Screening length of a contact or doping layer: what changes it, and by how much

The question

A uniform n-type silicon region has a net doping of 10¹⁴ cm⁻³ and is held at 550 K. A contact at x = 0 shifts the potential there by a small amount, and the shift dies out into the region x > 0. One condition is then changed: the doping, its sign, the temperature, the size of the shift or the mesh spacing of the simulation. Does the layer become longer or shorter, and by what factor?

For each change, first fix the sign and a rough size by reasoning, then read the calculation.

Conventions and model

q is the positive elementary charge, k the Boltzmann constant, T the temperature and V_T = kT/q. C is the ionised donor density minus the ionised acceptor density. The electrostatic potential ψ is zero where the electron density n and the hole density p both equal the intrinsic density ni. A prime means d/dx, and ln is the natural logarithm.

The region is in thermal equilibrium, its carriers obey Boltzmann statistics and all dopants are ionised. The permittivity is ε = ε_r ε₀ with ε_r = 11.7, the compiled value for silicon at 300 K (Ioffe Institute). The model assumes that this value holds at every temperature used here. It also takes an assumed intrinsic density of 10¹⁵ cm⁻³ at 550 K. The lengths below are therefore results of this model.

Derivation

In equilibrium n = ni exp(ψ/V_T) and p = ni exp(−ψ/V_T). Poisson's equation becomes

ε ψ″ = q (n − p − C) = q [2 ni sinh(ψ/V_T) − C].

Far from the contact the region is neutral, so the bracket vanishes at the bulk potential

ψ₀ = V_T asinh(C/(2 ni)).

Now write ψ = ψ₀ + u with |u| ≪ V_T. To first order in u,

ε u″ = (q/V_T) 2 ni cosh(ψ₀/V_T) u = (q/V_T) (n₀ + p₀) u,

where n₀ and p₀ are the bulk densities. They satisfy n₀ − p₀ = C and n₀ p₀ = ni². Hence

S ≡ n₀ + p₀ = √(C² + 4 ni²).

The solution that stays bounded for x → ∞ is

u(x) = u(0) exp(−x/L_s), L_s = √(ε V_T/(q S)).

Both carrier types screen, so their sum sets the length. The difference of the two densities is fixed by the doping and does not by itself determine the screening.

Two limits follow. For |C| ≫ 2 ni the length tends to the extrinsic Debye length L_ext = √(ε V_T/(q |C|)). For |C| ≪ 2 ni it tends to the intrinsic one, L_int = √(ε V_T/(2 q ni)). Since S² is the sum of C² and (2 ni)², the two join as

1/L_s⁴ = 1/L_ext⁴ + 1/L_int⁴.

The starting point

At 550 K the thermal voltage is 47.4 mV. The carrier sum is S = 2.002 × 10¹⁵ cm⁻³, and the screening length is L_s = 124 nm. The doping alone would give L_ext = 554 nm, while L_int = 124 nm. The ratio |C|/(2 ni) is 0.0500, so this doped region screens almost as undoped material does.

The tool for predictions

Logarithmic derivatives show which condition has leverage. At fixed temperature,

∂ ln L_s/∂ ln |C| = −C²/(2 S²),
∂ ln L_s/∂ ln ni = −2 ni²/S².

Their sum is −1/2. Doping and intrinsic density thus share a fixed total leverage, in the proportion C² to 4 ni². At the starting point the doping has the share 0.25 % and the intrinsic density the rest.

Change 1: the doping is doubled

Reasoning. More doping means a larger S, so the layer becomes shorter. The extrinsic formula would predict a factor 1/√2. Here, however, C is small beside 2 ni, and S depends on C through its square. Expanding for small C gives

L_s ≈ L_int [1 − C²/(16 ni²)].

Going from C to 2C multiplies the small term by 4, so L_s should fall by the fraction 3C²/(16 ni²), which is 0.19 %.

Calculation. At 2 × 10¹⁴ cm⁻³ the full formula gives a reduction of 0.19 %. The doubling does change the bulk potential, from 2.37 mV to 4.73 mV, because ψ₀ is linear in C to leading order. The same doping change is visible in the potential and nearly invisible in the screening length.

Change 2: donors are replaced by acceptors

Reasoning. C changes sign and S contains C². The electron and hole densities exchange their values, and their sum stays as it was.

Calculation. L_s remains 124 nm. The bulk potential changes from 2.37 mV to −2.37 mV.

Change 3: the doping is raised by a factor of 100

Reasoning. The layer becomes shorter. A pure square-root law in C would divide its length by 10. But the first part of the rise, up to C of order 2 ni, adds little to S. To estimate the size, compare the old sum, near 2 ni, with the new one, near C. This predicts a length ratio of √(2 ni/C) = 0.447.

Calculation. At 10¹⁶ cm⁻³ the length is 54.8 nm, which is 0.443 times the starting value. The estimate has the right size because each end of the change lies on its own side of the crossover |C| = 2 ni.

Change 4: a doping step takes the place of the contact

Let the doping be 10¹⁴ cm⁻³ for x < 0 and 2 × 10¹⁴ cm⁻³ for x > 0, with no contact nearby. The two bulk potentials differ by Δψ = 2.36 mV, which is less than a tenth of V_T. The linear equation, taken on each side about its own bulk potential, therefore serves for an estimate.

Reasoning. A layer forms on each side, with its own decay length L₋ or L₊. Continuity of ψ and of ε ψ′ at the step divides the potential difference. With ψ = ψ₋ + A exp(x/L₋) on the left and ψ = ψ₊ − B exp(−x/L₊) on the right, the conditions are A + B = Δψ and A/L₋ = B/L₊. Hence

A = Δψ L₋/(L₋ + L₊), B = Δψ L₊/(L₋ + L₊).

Change 1 showed that the two lengths are nearly equal, so the division should be nearly even.

Calculation. Keep the full Poisson equation, with doping C₋ on the left and C₊ on the right. Multiplying it by ψ′ and integrating from the bulk, where ψ′ = 0, gives on each side

(ε/2) (ψ′)² = q {2 ni V_T [cosh(ψ/V_T) − cosh(ψ±/V_T)] − C± (ψ − ψ±)}.

At the step both sides have the same ψ′ and the same potential ψ_s, so

(C₊ − C₋) ψ_s = C₊ψ₊ − C₋ψ₋ − 2 ni V_T [cosh(ψ₊/V_T) − cosh(ψ₋/V_T)].

The weakly doped side takes the part ψ_s − ψ₋, which is 50.03 % of Δψ.

Change 5: the region is cooled to 500 K

The temperature acts twice. V_T falls, which shortens the layer. The intrinsic density falls too, which removes screening carriers and lengthens it. To weigh the two effects, the model needs ni(T).

Take constant effective masses and a band gap that falls linearly, E_g = E₀ − bT. In exp(−E_g/(2kT)) the linear part gives a constant factor, and E₀ remains in the exponent:

ni(T) = ni(T_r) (T/T_r)^(3/2) exp[−(E₀/(2k)) (1/T − 1/T_r)],

with T_r = 550 K and an assumed E₀ = 1.2 eV. Define a = 3/2 + E₀/(2kT), which is d ln ni/d ln T, and w = 4 ni²/S², the intrinsic share of the leverage. Then at fixed C

d ln L_s/d ln T = (1 − w a)/2.

Reasoning. At the starting point w is close to 1 and a equals 14.2. The loss of carriers therefore outweighs the fall of V_T, and cooling lengthens the layer. The derivative is −6.56, or −1.19 % per kelvin of warming. If this exponent held throughout the cooling, the length would grow by a factor of 1.87.

Calculation. At 500 K the model gives ni = 2.44 × 10¹⁴ cm⁻³ and L_s = 236 nm, a growth by a factor of 1.91. It is the product of 0.953 from V_T and 2.00 from the carrier sum.

Change 6: the region is cooled from 350 K to 300 K

Reasoning. The tempting answer is that cooling lengthens the layer again. But at 350 K the model has 2 ni = 7.33 × 10¹¹ cm⁻³, less than a hundredth of C. The doping now fixes S, and the remaining temperature dependence is that of V_T. The sign reverses: L_s falls as √T, by a factor of 0.926.

Calculation. L_s goes from 442 nm to 409 nm, a factor of 0.926.

Between the intrinsic and extrinsic ranges the length must have a maximum, where w a = 1. There is one such point. At any solution of w a = 1,

d ln(w a)/d ln T = 2a(1 − w) − (a − 3/2)/a = 2a − 3 + 3/(2a),

which is positive because a > 3/2. The product w a can therefore cross 1 upwards but not downwards, and a second upward crossing would need a downward one between them. For the starting doping the maximum lies at 418 K, with L_s = 476 nm. Below this temperature cooling shortens the layer; above it cooling lengthens it.

The fall of 2 ni below |C| also changes the answer to Change 1. At 350 K, doubling the doping multiplies L_s by 0.707, close to 1/√2. The same intervention at 550 K multiplied it by 0.9981. A statement about doping leverage therefore needs the temperature beside it.

Doubling the doping from 10¹⁴ to 2 × 10¹⁴ cm⁻³ clearly shortens the layer on the cold side, whereas on the warm side the two curves of L_s against T merge. Both use ε_r = 11.7, E₀ = 1.2 eV and ni = 10¹⁵ cm⁻³ at 550 K. Each curve rises to a maximum and then falls, and the maximum for the higher doping is lower and lies at a higher temperature.

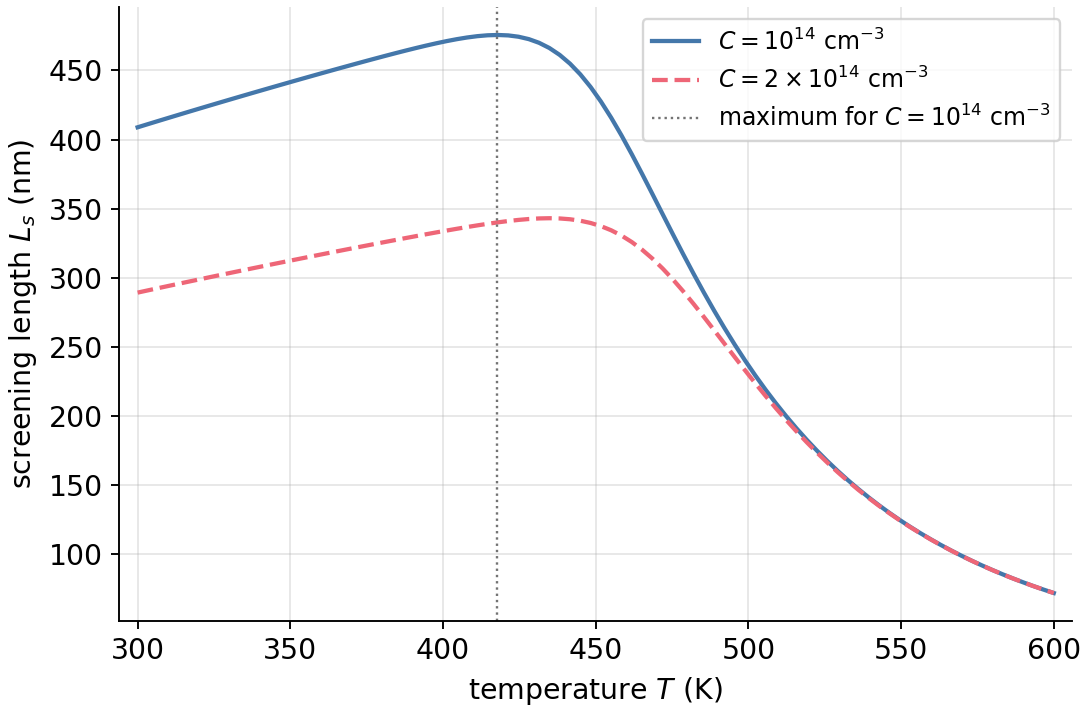

Change 7: the disturbance at the contact is made larger

The region is again at 550 K with the starting doping. First let u(0) rise from 1 mV to 2 mV.

Reasoning. The equation for u is linear, so its solution is scaled and its decay length stays the same. What grows is the distance at which u reaches a chosen threshold below both starting values. That distance grows by L_s ln 2, whatever the threshold.

Calculation. The shift is 85.7 nm. To test the linear step, set v = u/V_T and keep the full Poisson equation. Multiplying it by v′ and integrating from the bulk, where v = v′ = 0, gives

L_s² (v′)² = 2 (cosh v − 1) + 2 (C/S) (sinh v − v).

The distance over which u falls from 2 mV to 1 mV follows by integrating dx = dv/v′. It is shorter than L_s ln 2 by 0.029 %.

Next let u(0) be 200 mV, which exceeds V_T.

Reasoning. For v > 0 and C > 0 the right-hand side is larger than v², because 2(cosh v − 1) > v² and sinh v > v. The potential falls more steeply than the exponential. The added electrons near the contact strengthen the screening there, so the distance down to 1 mV must be shorter than the linear formula says.

Calculation. The linear formula gives L_s ln(u(0)/u) = 655 nm. The full equation gives 616 nm. Farther out, where u ≪ V_T, the decay length is again L_s.

Change 8: the mesh spacing is doubled

The physical region stays as it was at the start; the simulation changes. On a uniform mesh of spacing h, central differences turn the linear equation into

(u_{j+1} − 2u_j + u_{j−1})/h² = u_j/L_s².

Reasoning. Insert a decaying solution u_j = u₀ exp(−j h/L_h), where L_h is the decay length on the mesh. This gives 4 sinh²(h/(2L_h)) = h²/L_s², and therefore

L_h = h/[2 asinh(h/(2L_s))].

Since asinh z < z for z > 0, L_h is larger than L_s: a coarse mesh makes the layer too long. For small h the relative error is h²/(24 L_s²), so doubling the spacing should multiply the error by 4.

Calculation. For h = 100 nm the mesh gives L_h = 127 nm, an error of 2.6 %. For h = 200 nm it gives 135 nm, an error of 9.4 %. The error grows by a factor of 3.59. The difference from 4 comes from the higher powers of h/L_s.

The mesh also responds to the temperature. If h stays at 100 nm and the region is cooled to 500 K, the physical layer lengthens, h/L_s falls and the error should fall with its square, by a factor of 0.274. The calculated error is 0.74 %, a factor of 0.283 relative to the same mesh at 550 K. A spacing chosen at one temperature must therefore be judged again at another, by the ratio h/L_s.